# When do dendrites start in a thin silver nitrate cell?

I plate silver from 0.05 M silver nitrate, without supporting electrolyte, at a constant 10 mA/cm². The cell is a thin unstirred layer closed at its ends by flat electrodes 10 mm apart. When does the cathode run out of silver ions? Can I just use Fick's law with the salt's diffusivity?

---

## Answer

Take a dilute, fully dissociated, electroneutral binary electrolyte at rest in $x>0$. The cathode at $x=0$ is planar and fixed, and all current deposits metal. Cations (charge number $z$, diffusivity $D_+$) have concentration $c$, initially $c_0$; anions (charge number $-w$, diffusivity $D_-$) have concentration $zc/w$. Primes mean $\partial/\partial x$, fluxes count positive along $x$, $J$ is the current density's magnitude and $F$ is Faraday's constant. The ambipolar diffusivity and cation transference number are

$$D=\frac{(z+w)D_+D_-}{zD_++wD_-},\qquad t_+=\frac{zD_+}{zD_++wD_-}.$$

### A wrong attempt

Let the salt diffuse, with a constant surface gradient:

$$\partial_t c=Dc'',\qquad Dc'(0,t)=q. \tag{1}$$

Equate $q$ to the deposition flux:

$$q=\frac{J}{zF}\qquad\text{(wrong)}. \tag{2}$$

With $u=x/(2\sqrt{Dt})$, the solution of (1) is

$$c=c_0-2q\sqrt{\frac tD}\left(\frac{e^{-u^2}}{\sqrt\pi}-u\operatorname{erfc}u\right). \tag{3}$$

The surface value vanishes at $t=\pi D(c_0/2q)^2$, giving

$$\tau_{\rm wrong}=\pi D\left(\frac{zFc_0}{2J}\right)^2.$$

### The symptom

Let $D_-\to0$. Immobile anions and electroneutrality freeze $c$, so the depletion time must diverge. Yet $D\to0$ makes $\tau_{\rm wrong}\to0$.

The anion balance fails too. Equation (3) gives $\int_0^\infty(c_0-c)\,dx=qt$, so (2) implies an anion loss of $Jt/(wF)$ per area. But anions do not react, and migration into the bulk removes $(1-t_+)Jt/(wF)$. The rest has vanished.

### The faulty line

It is (2), which assigns the whole cation flux to the gradient. Without supporting electrolyte, migration carries part of it.

### The mended derivation

With $\psi$ the potential in units of $RT/F$, the Nernst–Planck fluxes are

$$N_+=-D_+(c'+zc\psi'),\qquad N_-=-\frac zwD_-(c'-wc\psi').$$

The current condition $F(zN_+-wN_-)=-J$ fixes

$$c\psi'=\frac{J/(zF)-(D_+-D_-)c'}{zD_++wD_-}.$$

Substitution gives

$$N_+=-Dc'-\frac{t_+J}{zF}.$$

The last term is uniform, so $\partial_tc=-N_+'$ reproduces the diffusion equation in (1). Faraday's law, $N_+(0,t)=-J/(zF)$, replaces (2) by

$$q=\frac{(1-t_+)J}{zF}.$$

Equation (3) then reaches zero at the cathode at the Sand time

$$\boxed{\tau=\pi D\left[\frac{zFc_0}{2J(1-t_+)}\right]^2}$$

The anion balance now closes, and since $D=(z+w)D_+(1-t_+)/w$, $\tau$ diverges as $D_-\to0$.

At the cathode $N_-=0$ gives $\psi'=c'/(wc)$, so the field diverges as $t\to\tau$. Taking this divergence as the onset of dendrites is a further premise, under which $\tau$ estimates the onset time.

### The size of the error

For your cell $z=w=1$. Assume model diffusivities $D_+$ = 1.6 × 10⁻⁹ m²/s and $D_-$ = 1.9 × 10⁻⁹ m²/s; the following results belong to this model. Then $D$ = 1.74 × 10⁻⁹ m²/s, $t_+$ = 0.457, and

- wrong: $\tau_{\rm wrong}$ = 3.18 s;
- mended: $\tau$ = 10.8 s.

The diffusion length $\sqrt{D\tau}$ = 0.137 mm is below a fiftieth of the electrode spacing, consistent with the semi-infinite premise.

The ratio $\tau_{\rm wrong}/\tau=(1-t_+)^2$ = 0.295 is independent of $J$ and $c_0$. The slip makes the predicted onset 71 % too early.

The plot below shows the concentration at the cathode, from (3), for both choices of $q$, with $c_0$ = 0.05 M, $J$ = 10 mA/cm² and the model diffusivities; each curve is drawn at zero once it gets there, since the solution then no longer applies. Both fall from $c_0$ by an amount proportional to $\sqrt t$, but the wrong condition assigns the whole cation flux to the gradient and empties the surface at 3.18 s. With migration carrying its share, the silver ions last until 10.8 s.

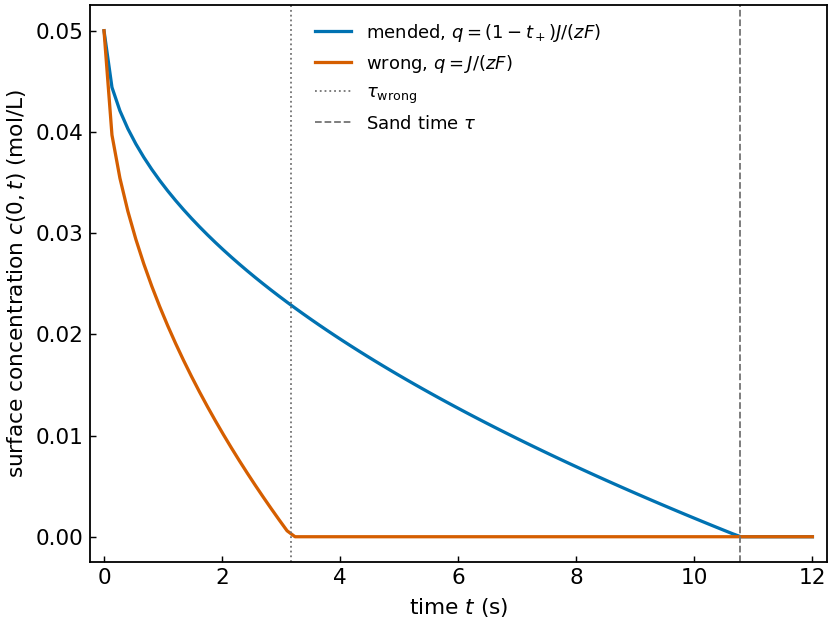

